OXIDATION OF SILICON BENEATH A NITRIDE BARRIER
Margin comments on one growth law

The law. Silicon lies under an inert nitride of thickness d, and an oxide of thickness x grows between the two. If x = 0 at time t = 0, then

x² + (A + 2·d·P_ox/P_nit)·x = B·t. (1)

P_ox and P_nit are the oxidant permeabilities of oxide and nitride. A and B are the constants of the law x² + A·x = B·t for the same silicon without nitride. The barrier changes the coefficient of x and leaves B as it was. The comments supply the premises and the steps.

Comment 1, on the word "inert"

From outside to inside the order is gas, nitride, oxide, silicon. "Inert" stands for three premises: the oxidant does not react inside the nitride, d stays constant, and P_nit stays constant.

The layers are flat and laterally uniform, so the problem has one coordinate z. It is counted inward from the outer nitride surface. The nitride fills 0 < z < d and the oxide fills d < z < d + x.

New oxide forms at the silicon interface. The nitride and the oxide already formed are therefore at rest relative to each other in this coordinate, and the silicon interface at z = d + x moves inward. Fluxes are counted positive toward the silicon.

Temperature and oxidant pressure p_g in the gas are constant. All transport and reaction coefficients are independent of x and t, which includes the premise that stress from the growing oxide does not change them.

Comment 2, on the word "permeability"

The oxidant dissolves as a whole molecule, with a concentration proportional to pressure (Henry's law):

c = S·p, with S = S_nit in the nitride and S = S_ox in the oxide. (2)

Inside a solid, p is defined by this equation. It is the pressure of the gas that would be in equilibrium with the local concentration c.

Fick's law with diffusivity D then reads

F = −D·dc/dz = −D·S·dp/dz = −P·dp/dz, with P = D·S. (3)

F is the number of molecules per area and time. The product P is the permeability.

The gain from p appears at the boundary between nitride and oxide. Local equilibrium there means one common value of p on both sides. The concentration, by contrast, jumps from S_nit·p to S_ox·p. An argument that took c as continuous would put D_ox/D_nit into the law. The correct ratio is

P_ox/P_nit = (D_ox/D_nit)·(S_ox/S_nit),

and the two agree when the solubilities are equal.

Comment 3, on the steady profile in a growing film

Conservation of dissolved molecules, together with (3), gives in each layer

S·∂p/∂t = P·∂²p/∂z². (4)

The law belongs to the limit of vanishing storage: S → 0 at fixed P. The left side of (4) then drops out, p is linear in z within each layer, and F has one value throughout the stack at each moment. The thickness x enters as a parameter that changes with time.

A count of molecules shows what this limit asks for. In the steady profile p nowhere exceeds p_g. The dissolved amount per area is then at most (S_nit·d + S_ox·x)·p_g. The oxide has bound N·x molecules per area, where N is the number of oxidant molecules built into unit volume of oxide. For the dissolved amount to be small beside the bound amount, it suffices that

(S_nit·d + S_ox·x)·p_g ≪ N·x.

At fixed S_nit > 0 this inequality fails as x → 0, because the nitride term on the left does not shrink with x. The start x = 0 at t = 0 therefore rests on the zero-storage premise: the nitride needs no time to fill.

Comment 4, on four resistances in series

Let p_s be the pressure variable at the outer nitride surface, p_1 its value at the boundary between nitride and oxide, and p_i its value in the oxide at the silicon. Transfer from the gas is linear with coefficient h. The reaction at the silicon is irreversible and of first order, with rate k·c_i = k·S_ox·p_i. Write K = k·S_ox. The same flux passes four stages:

gas to surface: F = h·(p_g − p_s)
nitride: F = P_nit·(p_s − p_1)/d
oxide: F = P_ox·(p_1 − p_i)/x
reaction: F = K·p_i

Solve each line for its pressure difference:

p_g − p_s = F/h
p_s − p_1 = F·d/P_nit
p_1 − p_i = F·x/P_ox
p_i = F/K

In the sum of the left sides the intermediate pressures cancel, and p_g remains:

p_g = F·(1/h + d/P_nit + x/P_ox + 1/K). (5)

The bracket is a sum of resistances. The nitride contributes a constant, while the oxide contributes a term that grows with x.

The reaction is described by one K over the whole silicon surface. For a polycrystalline electrode this is a premise about the grains: they all react with the same coefficient.

Comment 5, on the step from flux to growth rate

In a time dt the silicon interface receives F·dt molecules per area. They build an oxide layer of thickness dx, which binds N·dx molecules per area. The new layer also takes up S_ox·p_i·dx dissolved molecules, but this is storage and vanishes in the limit of comment 3. Hence N·dx/dt = F, and with (5)

dx/dt = (p_g/N) / (1/h + 1/K + d/P_nit + x/P_ox). (6)

The right side is positive and stays finite at x = 0. The thickness therefore rises steadily from zero, and x can serve as the variable of integration.

Comment 6, on the integration

Separate the variables in (6) and integrate from thickness 0 at time 0 to thickness x at time t:

∫₀ˣ (1/h + 1/K + d/P_nit + y/P_ox) dy = p_g·t/N.

The first three terms are constants and give a multiple of x. The last gives x²/(2·P_ox). Thus

x²/(2·P_ox) + (1/h + 1/K + d/P_nit)·x = p_g·t/N.

Multiplication by 2·P_ox makes the coefficient of x² equal to one:

x² + [2·P_ox·(1/h + 1/K) + 2·d·P_ox/P_nit]·x = (2·P_ox·p_g/N)·t. (7)

Now set d = 0. What remains is the law without nitride, and its constants can be read off:

A = 2·P_ox·(1/h + 1/K), B = 2·P_ox·p_g/N. (8)

With these names (7) is the law (1). The comparison uses the same h, K, P_ox, N and p_g with and without nitride.

Comment 7, on the factor 2 and the equivalent oxide

Define δ = d·P_ox/P_nit. An oxide of thickness δ has the resistance δ/P_ox = d/P_nit, which is the resistance of the nitride. So δ is the oxide thickness equivalent to the barrier.

In terms of (8), the rate (6) becomes

dx/dt = B/(A + 2·δ + 2·x). (9)

Here δ and x carry the same factor 2, since both stand for oxide resistance. Integration turns 2·x into x², but it turns the constant 2·δ into 2·δ·x. This is why the factor 2 is visible in front of the barrier term and not in front of x².

There is a second way to read the result. Expansion of the squares gives

(x + δ)² + A·(x + δ) − δ² − A·δ = x² + (A + 2·δ)·x.

Equation (1) is therefore the same as

(x + δ)² + A·(x + δ) = B·t + δ² + A·δ.

The sum x + δ follows the law without nitride, started from an oxide of thickness δ. Under the barrier, silicon gains as much new oxide in a time t as silicon that already carries δ of oxide.

Comment 8, on "but not B"

Divide (1) by B·x:

t/x = x/B + (A + 2·δ)/B. (10)

Plotted against x, the quantity t/x gives a straight line of slope 1/B. The nitride lifts this line by 2·δ/B and leaves its slope unchanged. This is the meaning of an unaltered B.

It does not follow that the covered silicon grows parabolically from the start. The ratio of the square term to the linear term in (1) is x/(A + 2·δ). The two are equal at x = A + 2·δ, and a barrier moves this crossover to a larger thickness.

The time needed for a given x follows from (10) as well. With nitride it is longer by 2·δ·x/B, which is proportional to the thickness reached.

Comment 9, on the explicit thickness and its two limits

Equation (1) is quadratic in x. The product of its roots is −B·t, so for t > 0 one root is negative and is discarded. The other is

x = √(B·t + (A/2 + δ)²) − (A/2 + δ). (11)

Early growth. As t → 0, (9) gives x/t → B/(A + 2·δ). Insert (8):

B/(A + 2·δ) = (p_g/N)/(1/h + 1/K + d/P_nit).

The permeability of the oxide has cancelled, as it must while there is no oxide to cross.

Late growth. Let x_b be the thickness without nitride and x_c the thickness with it, both at the same t. Then (11) gives

x_b − x_c = δ − [√(B·t + (A/2 + δ)²) − √(B·t + A²/4)].

The square bracket equals (δ² + A·δ) divided by the sum of the two roots. It is positive, starts at δ when t = 0, and falls to zero as t → ∞. The loss of thickness caused by the barrier thus rises from zero toward δ and stays below δ at every finite time. Since both thicknesses grow without bound, their ratio tends to one.

Comment 10, a numerical illustration

A model polycrystalline silicon electrode carries a nitride of 5 nm and is reoxidised at 850 °C for 1800 s. There is no oxide beneath the nitride at the start. The coefficients at this temperature are assumed: A = 1000 nm, B = 30 nm²/s and P_ox/P_nit = 400. The results are those of the model.

Equivalent oxide of the barrier:
δ = d·P_ox/P_nit = 2 µm.

Coefficient of the linear term:
A + 2·δ = 5 µm, against 1.00 µm without nitride.

Right side of the law:
B·t = 54000 nm², the same in both cases.

Thickness from (11):
with nitride x_c = 10.8 nm,
without nitride x_b = 51.4 nm.

Insertion into (1) checks the first value. The square term is 116 nm² and the linear term is 53884 nm². The square term supplies 0.215 % of B·t, so this growth lies on the linear branch although B has kept its value.

Without nitride the thickness x_c would be reached after 363 s. The barrier adds 2·δ·x_c/B = 1440 s, and the two times add up to the full oxidation time.

By (5), the share of p_g that drops across the nitride is δ/(A/2 + δ + x). At the end of the oxidation it is 79.7 %. In this model the nitride is the largest of the resistances, and it sets most of the growth rate.

Without nitride the oxide is thicker than with it at every time shown, as the plot of x_b, x_c and their difference against t makes visible for d = 5 nm, A = 1000 nm, B = 30 nm²/s and P_ox/P_nit = 400. At the end of the oxidation the ratio x_b/x_c is 4.77. At much longer times the two thickness curves draw together on the logarithmic axis because their ratio tends to one, while the loss x_b − x_c keeps rising toward δ = 2000 nm.

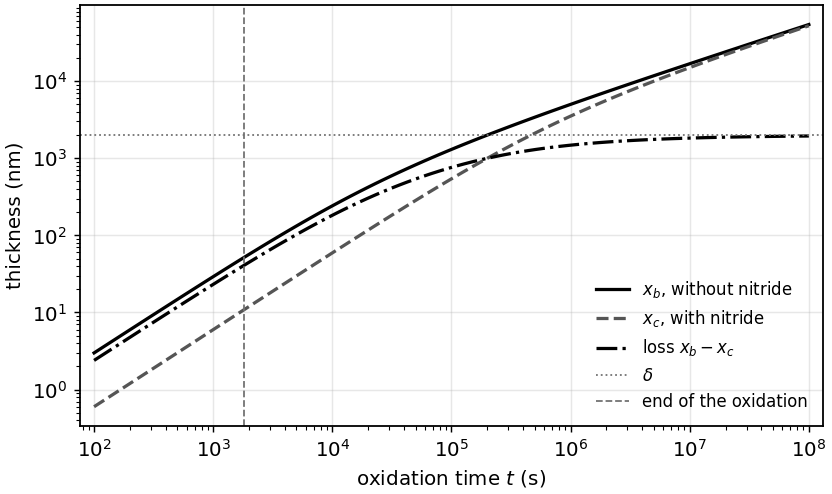

